\section*{Lam\'e stresses in a thick-walled cylinder: notes in the margin}

\paragraph{``A tube with radii $a<b$ carries the pressures $p_i$ and $p_o$.''}
Tensile stress counts as positive, and a pressure is a positive number that pushes on the wall. The boundary values are therefore $\sigma_{rr}(a)=-p_i$ and $\sigma_{rr}(b)=-p_o$. The claim is
\begin{equation}
\sigma_{rr}=A-\frac{B}{r^2},\qquad \sigma_{\theta\theta}=A+\frac{B}{r^2},
\label{eq:lame}
\end{equation}
\begin{equation}
A=\frac{p_i a^2-p_o b^2}{b^2-a^2},\qquad
B=\frac{(p_i-p_o)\,a^2b^2}{b^2-a^2}.
\label{eq:AB}
\end{equation}
A second claim concerns the shear stress at the bore, $\tau(a)=\tfrac12[\sigma_{\theta\theta}(a)-\sigma_{rr}(a)]$. For $p_o=0$ and $p_i>0$ it is
\begin{equation}
\tau(a)=\frac{p_i b^2}{b^2-a^2}>p_i ,
\label{eq:bore}
\end{equation}
however thick the wall.

\paragraph{``By symmetry.''}
The wall is homogeneous and isotropic, strains are small, and there is no body force, twist or temperature change. The displacement is $u(r)$ along the radius and $ez$ along the axis, with a constant axial strain $e$. The strains are then
\begin{equation}
\varepsilon_{rr}=u',\qquad \varepsilon_{\theta\theta}=\frac{u}{r},\qquad \varepsilon_{zz}=e ,
\label{eq:strain}
\end{equation}
where a prime means $d/dr$. The hoop strain is $u/r$ because a circle of length $2\pi r$ becomes one of length $2\pi(r+u)$. All shear strains vanish in these coordinates, so $r$, $\theta$ and $z$ are principal directions of the stress.

\paragraph{``Equilibrium requires.''}
Cut out a wedge of unit length between $r$ and $r+dr$ with opening angle $d\theta$. Its curved faces contribute the net radial force $d(r\sigma_{rr})\,d\theta$. Each flat face carries the force $\sigma_{\theta\theta}\,dr$, and the two together pull inward with $2\sigma_{\theta\theta}\,dr\,\sin(d\theta/2)$, which is $\sigma_{\theta\theta}\,dr\,d\theta$ to leading order. The balance is
\begin{equation}
(r\sigma_{rr})'=\sigma_{\theta\theta}
\quad\Longleftrightarrow\quad
\sigma_{rr}'+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}=0 .
\label{eq:eq}
\end{equation}
This is one equation for two stresses. The missing condition comes from elasticity, and the two derivations supply it in different ways.

\subsection*{First derivation: solve for the displacement}

\paragraph{``Insert Hooke's law.''}
With the Lam\'e constants $\lambda$ and $\mu$ and the dilatation $\Delta=u'+u/r+e$,
\begin{equation}
\sigma_{rr}=\lambda\Delta+2\mu u',\qquad
\sigma_{\theta\theta}=\lambda\Delta+2\mu\frac{u}{r},\qquad
\sigma_{zz}=\lambda\Delta+2\mu e .
\label{eq:hooke}
\end{equation}
Equation \eqref{eq:eq} becomes
\begin{equation}
\lambda\left(u'+\frac{u}{r}\right)'+2\mu u''+\frac{2\mu}{r}\left(u'-\frac{u}{r}\right)=0 .
\end{equation}
The last term contains a complete derivative, since $(u/r)'=(u'-u/r)/r$. All terms therefore combine:
\begin{equation}
(\lambda+2\mu)\left(u'+\frac{u}{r}\right)'=0 .
\label{eq:navier}
\end{equation}
The constant $e$ has dropped out on differentiation.

\paragraph{``The solution is readily found.''}
Take $\mu>0$ and $3\lambda+2\mu>0$, the conditions for a positive elastic energy. Then $\lambda+2\mu=\tfrac13(3\lambda+2\mu)+\tfrac43\mu>0$, and the prefactor in \eqref{eq:navier} can be divided out. One integration gives $\tfrac12(u'+u/r)=C$. Multiplication by $2r$ turns this into $(ru)'=2rC$, and a second integration gives
\begin{equation}
u=Cr+\frac{D}{r}.
\label{eq:u}
\end{equation}
The term $D/r$ is admissible because the axis $r=0$ lies outside the wall.

\paragraph{``Hence the stresses.''}
Here $u'=C-D/r^2$ and $u/r=C+D/r^2$. Their sum is free of $r$, so the dilatation is uniform. Equation \eqref{eq:hooke} yields
\begin{equation}
\sigma_{rr}=\underbrace{2(\lambda+\mu)C+\lambda e}_{A}-\frac{\overbrace{2\mu D}^{B}}{r^2},
\qquad
\sigma_{\theta\theta}=A+\frac{B}{r^2}.
\label{eq:names}
\end{equation}
This is the form \eqref{eq:lame}. At this stage $A$ and $B$ are names for two unknown constants.

\paragraph{``The constants follow from the boundary conditions.''}
They read
\begin{equation}
A-\frac{B}{a^2}=-p_i,\qquad A-\frac{B}{b^2}=-p_o .
\end{equation}
Subtracting the first from the second gives $B(b^2-a^2)/(a^2b^2)=p_i-p_o$, which is $B$ in \eqref{eq:AB}. Then
\begin{equation}
A=\frac{B}{b^2}-p_o=\frac{(p_i-p_o)a^2-p_o(b^2-a^2)}{b^2-a^2}
=\frac{p_ia^2-p_ob^2}{b^2-a^2}.
\end{equation}

\paragraph{``The elastic constants have disappeared.''}
They sit in the displacement. Given $A$, $B$ and $e$, equation \eqref{eq:names} returns $D=B/(2\mu)$ and $C=(A-\lambda e)/[2(\lambda+\mu)]$. The second division is allowed because $\lambda+\mu=\tfrac13(3\lambda+2\mu)+\tfrac13\mu>0$. A change of $e$ leaves $\sigma_{rr}$ and $\sigma_{\theta\theta}$ as they were.

\paragraph{``The bore shear stress.''}
From \eqref{eq:lame}, $\tau(r)=B/r^2$. At $r=a$ and $p_o=0$ this is $p_ib^2/(b^2-a^2)=p_i/(1-a^2/b^2)$. The denominator lies between 0 and 1 for every finite $b>a$, which proves \eqref{eq:bore}. As $b\to\infty$ the value tends to $p_i$ from above.

\subsection*{Second derivation: minimise the complementary energy}

\paragraph{``Consider all stresses in equilibrium.''}
This route starts afresh from \eqref{eq:eq} and solves no equation for $u$. Write $s=\sigma_{rr}$, $q=\sigma_{\theta\theta}=(rs)'$ and $t=\sigma_{zz}$. Admit every $s(r)$ with $s(a)=-p_i$ and $s(b)=-p_o$, and every $t(r)$ with the prescribed axial force $N=2\pi\int_a^b t\,r\,dr$. With Young's modulus $E$ and Poisson's ratio $\nu$, the energy density in terms of stress is
\begin{equation}
w=\frac{1}{2E}\left[s^2+q^2+t^2-2\nu(sq+qt+ts)\right],
\label{eq:w}
\end{equation}
and its derivatives with respect to $s$, $q$ and $t$ are the three strains. The energy per unit length is $W=2\pi\int_a^b w\,r\,dr$.

\paragraph{``The true stress minimises $W$.''}
Let $\delta s$, $\delta q=(r\,\delta s)'$ and $\delta t$ be the difference between an admitted field and the true one. Then $\delta s$ vanishes at both radii and $\int_a^b\delta t\,r\,dr=0$. Since $w$ is quadratic, the change of $W$ consists of $W$ evaluated for the difference field and a linear term. By \eqref{eq:strain} the linear term is
\begin{equation}
2\pi\int_a^b\left[\delta s\,u'+(r\,\delta s)'\frac{u}{r}+e\,\delta t\right]r\,dr
=2\pi\Big[r\,\delta s\,u\Big]_a^b=0 .
\end{equation}
The true field thus has the lowest $W$ if the difference field has $W>0$. The next note shows when it does.

\paragraph{``Rearranging.''}
With $S=s+q$, equation \eqref{eq:w} is the same as
\begin{equation}
w=\frac{1}{2E}\left[(t-\nu S)^2+(1-\nu^2)S^2-2(1+\nu)\,s\,q\right].
\label{eq:w2}
\end{equation}
The point of this grouping is that two integrals depend on the boundary values alone:
\begin{equation}
\int_a^b s\,q\,r\,dr=\int_a^b (rs)(rs)'\,dr=\tfrac12\left(b^2p_o^2-a^2p_i^2\right),
\label{eq:i1}
\end{equation}
\begin{equation}
\int_a^b S\,r\,dr=\int_a^b (sr^2)'\,dr=p_ia^2-p_ob^2 .
\label{eq:i2}
\end{equation}
The second uses $rS=rs+r(rs)'=(sr^2)'$. For a difference field the boundary values are zero, so the product term in \eqref{eq:w2} integrates to zero and two squares remain. For $E>0$ and $\nu^2<1$ their sum is positive unless $\delta S=0$ and $\delta t=0$. In that case $r^2\delta s$ is constant, and it vanishes at $r=a$, so there is no difference at all. The minimum is unique.

\paragraph{``The minimum is evident.''}
Denote the fixed number $(p_ia^2-p_ob^2)/(b^2-a^2)$ by $A$. Completing the square with \eqref{eq:i2} gives
\begin{equation}
\int_a^b \left(\frac{S}{2}\right)^2r\,dr=\int_a^b \left(\frac{S}{2}-A\right)^2r\,dr+\frac{A^2}{2}(b^2-a^2).
\label{eq:square}
\end{equation}
The least value belongs to $S/2=A$ at every radius. The weighted mean of $t-\nu S$ is fixed too, by $N$ and \eqref{eq:i2}, so its square is least when $t-\nu S$ is uniform. The two requirements are compatible and give $t=N/[\pi(b^2-a^2)]$.

\paragraph{``Integrating once.''}
The condition $S/2=A$ reads $(sr^2)'=2rA$, so $sr^2=Ar^2-B$ with a constant $B$. Hence $s=A-B/r^2$ and $q=S-s=A+B/r^2$. The bore condition gives
\begin{equation}
B=a^2(A+p_i)=\frac{(p_i-p_o)a^2b^2}{b^2-a^2}.
\label{eq:B2}
\end{equation}
One constant has to serve two boundary conditions, and it does: by \eqref{eq:i2}, $s(b)\,b^2=-a^2p_i+A(b^2-a^2)=-b^2p_o$.

\paragraph{``The strains are compatible.''}
Hooke's law gives $\varepsilon_{\theta\theta}=c_0+(1+\nu)B/(Er^2)$ and $\varepsilon_{rr}=c_0-(1+\nu)B/(Er^2)$ with $c_0=[(1-\nu)A-\nu t]/E$. The displacement
\begin{equation}
u=r\,\varepsilon_{\theta\theta}=c_0r+\frac{(1+\nu)B}{Er}
\label{eq:u2}
\end{equation}
satisfies $u'=\varepsilon_{rr}$, and the axial strain $(t-2\nu A)/E$ is uniform. The minimiser is therefore a true elastic state.

\paragraph{``The bore shear stress'', again.}
Equation \eqref{eq:B2} gives $\tau(a)=B/a^2=A+p_i$. For $p_o=0$ and $p_i>0$, $A=p_ia^2/(b^2-a^2)$ is positive, and \eqref{eq:bore} follows. The excess over $p_i$ is $A$, half the uniform sum of radial and hoop stress.

\subsection*{What each route assumes}

\paragraph{Both routes.}
They share the premises of the note on symmetry, Hooke's law, equilibrium written on the undeformed radii, and uniform pressures on both surfaces. The state does not vary along the axis, so the result refers to a length of tube whose ends follow the same uniform axial strain.

\paragraph{The displacement route.}
It assumes a twice differentiable $u$ and finite Lam\'e constants with $\mu>0$ and $3\lambda+2\mu>0$. The axial strain $e$ is a given number. Uniformity of $\sigma_{rr}+\sigma_{\theta\theta}$ comes out of the differential equation.

\paragraph{The energy route.}
It assumes an energy quadratic in the stresses, with $E>0$ and $\nu^2<1$, and a given axial force $N$. Uniformity of $\sigma_{rr}+\sigma_{\theta\theta}$ comes out of a completed square. The value $\nu=\tfrac12$ is included, whereas $\lambda=E\nu/[(1+\nu)(1-2\nu)]$ diverges there and the first route needs a limit.

\subsection*{Notes on a capillary}

\paragraph{``For example.''}
A model silica capillary feeds a process gas at 30 MPa. Its radii are $a=$ 50 $\mu$m and $b=$ 180 $\mu$m, and the outside is evacuated, so $p_o=0$. The wall is an isotropic solid with an assumed Young's modulus of 70 GPa and an assumed Poisson's ratio of 0.2. Equations \eqref{eq:lame} and \eqref{eq:AB} give $A=$ 2.51 MPa, a bore hoop stress of 35.0 MPa and a bore shear stress of 32.5 MPa.

\paragraph{``The ends are closed.''}
The gas pushes on the end caps with the force $N=\pi a^2p_i$, so $\sigma_{zz}=p_ia^2/(b^2-a^2)=A$. This is the mean of $\sigma_{rr}$ and $\sigma_{\theta\theta}$. The axial stress is thus the middle principal stress, and $\tau(r)=B/r^2$ is the largest shear stress on any plane through the point. Setting $t=A$ in \eqref{eq:u2} gives
\begin{equation}
u(a)=\frac{a}{E}\left[(1-2\nu)A+(1+\nu)(A+p_i)\right],
\end{equation}
which is 28.9 nm for the model wall, a hoop strain of 5.79 × 10⁻⁴.

\paragraph{``A thicker wall lowers the stress.''}
Without external pressure, a thick enough wall makes the mean hoop stress as small as one likes, but the bore hoop stress stays above $p_i$. Integrating \eqref{eq:eq} across the wall gives $\int_a^b\sigma_{\theta\theta}\,dr=p_ia-p_ob$. For $p_o=0$ the mean hoop stress is $p_ia/(b-a)$, here 11.5 MPa, and it tends to zero as $b\to\infty$. The bore hoop stress is $p_i(b^2+a^2)/(b^2-a^2)$ and tends to $p_i$. The bore shear stress depends on the ratio of the radii as follows.

\begin{center}
\begin{tabular}{cc}
$b/a$ & $\tau(a)/p_i$ \\ \hline
1.5 & 1.800 \\
2.0 & 1.333 \\
4.0 & 1.067 \\
10.0 & 1.010
\end{tabular}
\end{center}

\paragraph{``Choose the wall accordingly.''}
Let the bore shear stress be limited to $\tau_m$, with $p_o=0$. If $\tau_m\le p_i$, no finite wall meets the limit, by \eqref{eq:bore}. If $\tau_m>p_i$, solving $p_ib^2/(b^2-a^2)\le\tau_m$ for the ratio gives
\begin{equation}
\frac{b}{a}\ge\sqrt{\frac{\tau_m}{\tau_m-p_i}} .
\end{equation}
An assumed limit of 36 MPa requires $b/a\ge$ 2.45 for this gas pressure.

The plot below shows the bore hoop stress, the bore shear stress and the mean hoop stress against $b/a$, for $p_i=$ 30 MPa and $p_o=0$. As the wall thickens, the mean hoop stress falls well below $p_i$, while both bore stresses level off just above it. The bore shear stress meets the limit $\tau_m$ at $b/a=$ 2.45, and beyond that a thicker wall gains little.

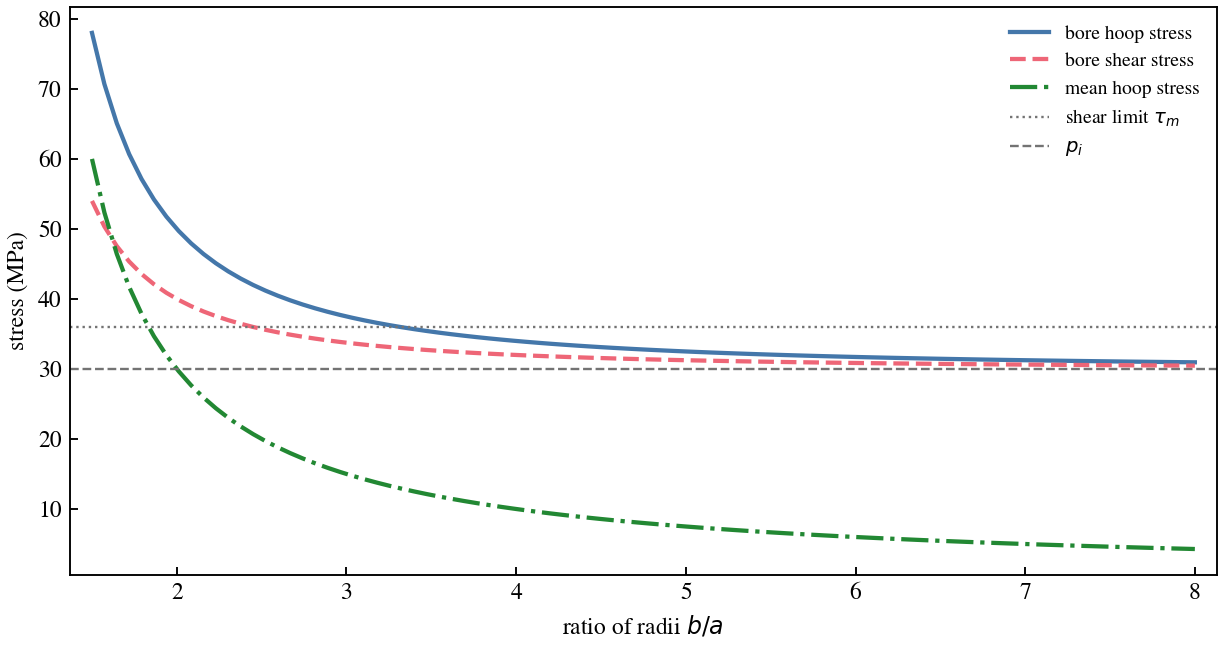

\paragraph{``External pressure relieves the bore.''}
For $0\le p_o<p_i$ the bore shear stress is $(p_i-p_o)b^2/(b^2-a^2)$. It drops below $p_i$ as soon as $p_ob^2>p_ia^2$, which is the condition $A<0$. In the model capillary this takes an outer pressure above 2.31 MPa. The lower bound $p_i$ thus belongs to a tube without external pressure; with it, the bound for all finite walls is $p_i-p_o$.